Why may Galatry's Brownian model be used for Rb in N₂, when the collisions are not weak?

I am reading about Dicke narrowing of the 6.8 GHz clock line of Rb in N₂ buffer gas. For Brownian velocity relaxation at the rate β, the dipole correlation function is

C(t) = exp{−(k²σ²/β²)[βt − 1 + exp(−βt)]},   (1)

where k = 2π/λ and σ² = k_BT/m. For β ≪ kσ this gives the Doppler Gaussian, and for β ≫ kσ a Lorentzian of half-width at half maximum k²D, with D = σ²/β.

But Brownian motion means many tiny kicks, and an N₂ molecule has about a third of the mass of a Rb atom. Where does the derivation use the smallness of the kicks, and how much does the width change if they are finite?

Answer

The smallness of the kicks is used to discard the fourth and higher cumulants of the atom's displacement. Restoring them narrows the line further, by a fraction of order ε², where ε = kℓ compares the velocity persistence length ℓ = σ/β with λ/2π. The Lorentzian regime is ε ≪ 1.

Where the assumption enters

Take a two-level atom moving classically through an unbounded gas in thermal equilibrium, probed by a weak plane travelling wave. Collisions change its velocity but leave the phase of its dipole untouched, and there is no other damping. Let v be the velocity along the wave and x(t) the displacement along it during a time t. The correlation function and the line shape at angular detuning Δ are

C(t) = ⟨exp(ikx)⟩,   S(Δ) = Re ∫₀^∞ C(t) exp(iΔt) dt.

The distribution of x is even, so its odd cumulants vanish and

ln C = −k²⟨x²⟩/2 + k⁴κ₄/24 − …,   κ₄ = ⟨x⁴⟩ − 3⟨x²⟩².   (2)

If the velocity correlation is σ² exp(−βτ) at time lag τ, then

⟨x²⟩ = 2σ² ∫₀^t (t − τ) exp(−βτ) dτ = (2σ²/β²)[βt − 1 + exp(−βt)].

The first term of (2) therefore reproduces (1), whatever the size of the kicks. The Brownian assumption comes next: it makes v a Gaussian process, so x is Gaussian and the series stops after that term.

A model with finite kicks

Assume instead the Keilson–Storer model. Collisions occur at random, at a rate ν independent of velocity, and each makes the replacement

v → αv + σ√(1 − α²) ξ,

where ξ is a fresh Gaussian variable of zero mean and unit variance, and 0 ≤ α < 1. The parameter α is the mean fraction of the velocity that survives a collision. This rule preserves the Maxwell distribution. The equilibrium joint distribution of the velocities before and after a collision is symmetric in the two, so the process is time-reversible.

Averaging over ξ shows that a collision multiplies the mean of v by α and the mean of v² − σ² by α². These two quantities therefore relax at the rates

β = ν(1 − α),   γ = ν(1 − α²) = (1 + α)β.

The Brownian limit is α → 1 at fixed β, where γ = 2β. At α = 0 every collision erases the velocity. All comparisons below are made at fixed β, hence at fixed ⟨x²⟩ and fixed D.

The first correction

Take four ordered times with gaps τ₁, τ₂, τ₃ and velocities v₁, v₂, v₃, v₄. Given the two middle velocities, the mean of v₄ is v₃ exp(−βτ₃). By time reversal the mean of v₁ is v₂ exp(−βτ₁), and the two outer velocities are conditionally independent because the process is Markovian. In equilibrium v² has variance 2σ⁴, so ⟨v₂²v₃²⟩ = σ⁴[1 + 2 exp(−γτ₂)]. Together these give

⟨v₁v₂v₃v₄⟩ = σ⁴ exp[−β(τ₁ + τ₃)] [1 + 2 exp(−γτ₂)].

The three products of pair correlations add up to the same expression with γ replaced by 2β. Subtracting them leaves the non-Gaussian part,

K = 2σ⁴ exp[−β(τ₁ + τ₃)] [exp(−γτ₂) − exp(−2βτ₂)].

To obtain κ₄, integrate K over four times between 0 and t. There are 24 orderings, and for given gaps the earliest time ranges over a length t − τ₁ − τ₂ − τ₃. For βt ≫ 1 the result grows linearly, with slope

dκ₄/dt = 24 (2σ⁴/β²)[1/γ − 1/(2β)] = 24 rσ⁴/β³,   r = (1 − α)/(1 + α).

Inserting this in (2) gives ln C = −Γt + constant at long times. Through order k⁴ the decay rate is

Γ = k²D − rk⁴σ⁴/β³ = k²D (1 − rε²).   (3)

The sign follows from γ < 2β, which makes K and κ₄ positive. At equal variance the displacement has a larger fourth moment than a Gaussian, and this slows the decay of ⟨cos kx⟩.

From the decay rate to the half-width

To show that Γ is also the half-width to this order, let f(v,t) be the velocity distribution weighted with the mean phase factor of the atoms that have velocity v at time t. Then ∫f dv = C, and free flight contributes ikvf to ∂f/∂t.

Write f as the Maxwell distribution times Σ cₙ Heₙ(v/σ)/√(n!), where Heₙ are the Hermite polynomials orthogonal under that distribution. By Mehler's formula a collision multiplies cₙ by αⁿ, so cₙ is damped at the rate γₙ = ν(1 − αⁿ), with γ₁ = β and γ₂ = γ. The Hermite recurrence then gives

dcₙ/dt = −γₙcₙ + ikσ[√n cₙ₋₁ + √(n + 1) cₙ₊₁].

Here c₀ = C starts at 1 and the other coefficients start at 0. Take the Laplace transform, with variable s, and eliminate the higher coefficients:

Ĉ(s) = 1/(s + k²σ²/(s + γ₁ + 2k²σ²/(s + γ₂ + 3k²σ²/(s + γ₃ + …)))).   (4)

The line shape is S(Δ) = Re Ĉ(−iΔ). In the Brownian limit γₙ = nβ, and (4) is the Galatry profile.

Across the narrowed line, s is of order k²D = ε²β. Put s = k²D y and expand at fixed y:

1/Ĉ = k²D {y + 1 − ε²[y + 2/(1 + α)] + O(ε⁴)}
    = k²D (1 − ε²)[y + 1 − rε² + O(ε⁴)].

The factor 1 − ε² changes the height but not the shape. The line is an unshifted Lorentzian of half-width (3), up to relative terms of order ε⁴. For r = 0 the width has no ε² term, so that term is due entirely to the finite kicks.

The detuning is varied below to show how the line shape S differs from the Galatry profile S_G, with the difference in units of rε²/k²D, the levels in (4) kept up to n = 3, and α = 0.757, the value found next for Rb in N₂. Finite kicks raise the centre of the line and lower its wings beyond |Δ| ≈ k²D. As ε falls from 0.2 to 0.1, the difference approaches the first-order change of a Lorentzian whose half-width is reduced by the fraction rε².

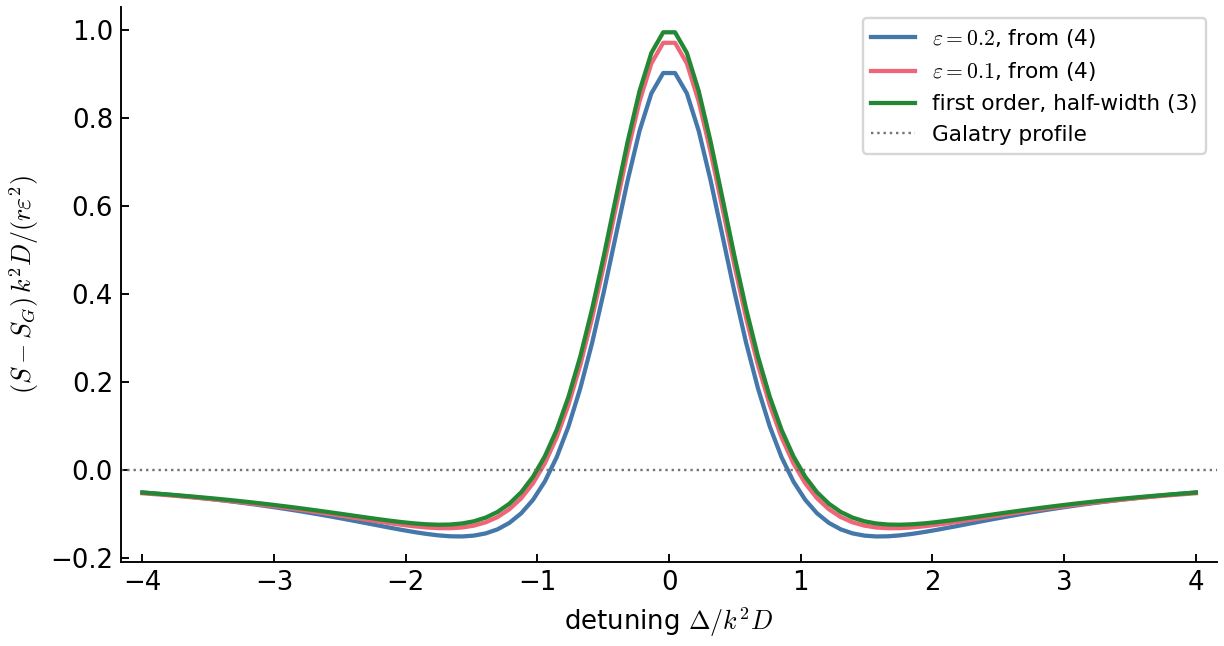

The size for Rb in N₂

Take T = 330 K and the masses m = 87 amu for Rb and M = 28 amu for N₂. To fix α, assume isotropic scattering in the centre-of-mass frame, at a rate independent of the relative speed. The mean Rb velocity after a collision is then the mean centre-of-mass velocity, mv/(m + M), so

α = m/(m + M) = 0.757,   r = M/(2m + M) = 0.139.

With this α, we can find the half-maximum point of (4) numerically, keeping the levels up to n = 5, and compare it with that of the Galatry profile. The fractional changes of the half-width approach −rε² as ε decreases:

ε = 0.2:  −0.00539 from (4), −0.00554 from (3)
ε = 0.1:  −0.00138 from (4), −0.00139 from (3)
ε = 0.02:  −5.54 × 10⁻⁵ from (4), −5.54 × 10⁻⁵ from (3)

For the buffer gas, assume a relaxation rate β = 5 × 10⁷ s⁻¹. The numbers that follow belong to the model with this β and α. They are D = 6.31 cm²/s and ℓ = 0.00355 mm, against λ/2π = 7.02 mm, so that ε = 5.06 × 10⁻⁴.

The Doppler half-width kσ√(2 ln 2)/2π = 4.74 kHz is narrowed to k²D/2π = 2.04 Hz. Finite kicks reduce this by the fraction

rε² = 3.55 × 10⁻⁸,

which amounts to 7.24 × 10⁻⁸ Hz. Since r ≤ 1, no choice of α in the model makes this term larger than ε² = 2.56 × 10⁻⁷, its value when each collision erases the velocity.

At fixed temperature and α the fraction scales as 1/β². For it to reach 0.001, the relaxation rate would have to fall to 2.98 × 10⁵ s⁻¹, where the persistence length is 0.596 mm.